\section*{Resistance--charge product of a 650 V punch-through drift layer}

\textbf{Problem.} I model an n-type drift layer for a 4H-SiC power device. It must block $V_B=650\,\mathrm{V}$, the total potential drop across the layer at breakdown. My assumed parameters are a critical field $E_c=2.5\,\mathrm{MV/cm}$, an electron mobility $\mu=800\,\mathrm{cm^2/(V\,s)}$, a relative permittivity $\varepsilon_r=10$ and a punch-through ratio $h=qNW/(\varepsilon E_c)=0.5$, where $\varepsilon=\varepsilon_r\varepsilon_0$.

(a) Find the thickness $W$, the donor density $N$, the specific resistance $R_{sp}$, the specific charge $Q_{sp}$ and their product.
(b) Double $N$ at fixed $W$. What happens to the product and to $V_B$?
(c) Find the product for a triangular field at the original $V_B$.

\textbf{Premises.} I take one-dimensional geometry, uniform and fully ionized donors, and the same $\mu$ and $E_c$ for every doping. In the on-state the whole layer is neutral, with electron density $N$ and no injected holes. I define $Q_{sp}$ as the electron charge per area, in magnitude, removed between this state and full depletion.

\textbf{Derivation.} A uniform current density $J$ needs the on-state field $J/(q\mu N)$, so
\begin{equation}
R_{sp}=\frac{W}{q\mu N},\qquad Q_{sp}=qNW,\qquad R_{sp}Q_{sp}=\frac{W^2}{\mu}.
\end{equation}
The doping cancels at fixed $W$. To bring in $V_B$, I measure $x$ from the blocking junction and let $E$ be the field magnitude. Poisson's equation, $dE/dx=-qN/\varepsilon$, with $E(0)=E_c$ at breakdown gives
\begin{equation}
E(x)=E_c\left(1-\frac{hx}{W}\right),\qquad
V_B=\int_0^W E\,dx=E_cW\left(1-\frac h2\right).
\end{equation}
Full depletion requires $E(W)\ge 0$, hence $0<h\le 1$. Eliminating $W$,
\begin{equation}
R_{sp}Q_{sp}=\frac{V_B^2}{\mu E_c^2(1-h/2)^2}.
\end{equation}
So at fixed $V_B$ the product does depend on doping, through $h$.

\textbf{(a)} The thickness and doping are
\begin{align}
W&=\frac{650\,\mathrm{V}}{(2.5\,\mathrm{MV/cm})(0.750)}=3.47\,\mathrm{\mu m},\\
N&=\frac{h\varepsilon E_c}{qW}=1.99 \times 10^{16}\,\mathrm{cm^{-3}}.
\end{align}
These give
\begin{align}
R_{sp}&=\frac{W}{q\mu N}=0.136\,\mathrm{m\Omega\,cm^2},\\
Q_{sp}&=qNW=1.11\,\mathrm{\mu C/cm^2},\\
R_{sp}Q_{sp}&=\frac{(3.47\,\mathrm{\mu m})^2}{800\,\mathrm{cm^2/(V\,s)}}=0.150\,\mathrm{V\,ns}.
\end{align}
The areas cancel, and $1\,\mathrm{\Omega\,nC}=1\,\mathrm{V\,ns}$: the product is a voltage times a time.

\textbf{(b)} Doubling $N$ halves $R_{sp}$ and doubles $Q_{sp}$, so the product stays at $0.150\,\mathrm{V\,ns}$. But $h$ rises to $1$, and the breakdown voltage becomes
\begin{equation}
V_B'=E_cW(1-h)=433\,\mathrm{V},
\end{equation}
where $h$ is the original ratio. I keep the product but lose the required blocking voltage.

\textbf{(c)} The triangular field has $h=1$. Restoring $V_B=650\,\mathrm{V}$ requires $W=2V_B/E_c=5.20\,\mathrm{\mu m}$, and
\begin{equation}
R_{sp}Q_{sp}=\frac{4V_B^2}{\mu E_c^2}=0.338\,\mathrm{V\,ns}.
\end{equation}
This is $(2-h)^2=2.25$ times the product in (a), with $h$ again the original ratio. In this model, the punch-through layer has the lower product because it blocks the same voltage with a thinner layer.

At fixed $V_B=650\,\mathrm{V}$ the product rises with the punch-through ratio $h$, whereas at fixed $W=3.47\,\mathrm{\mu m}$ it stays constant. The figure plots both cases against $h$, with $E_c=2.5\,\mathrm{MV/cm}$ and $\mu=800\,\mathrm{cm^2/(V\,s)}$ held fixed. The curves cross at the layer of (a) and are furthest apart at the triangular field, $h=1$.

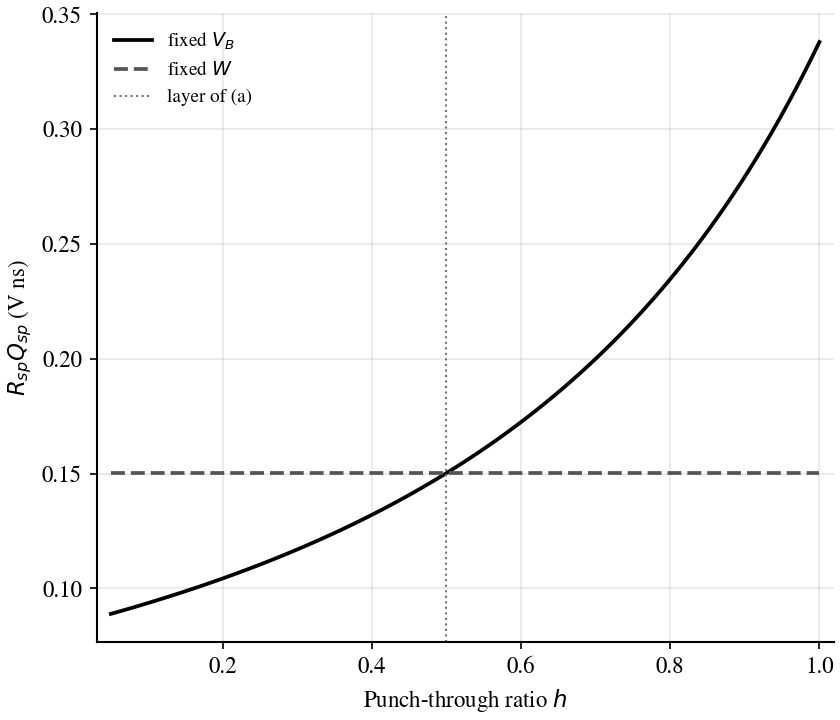

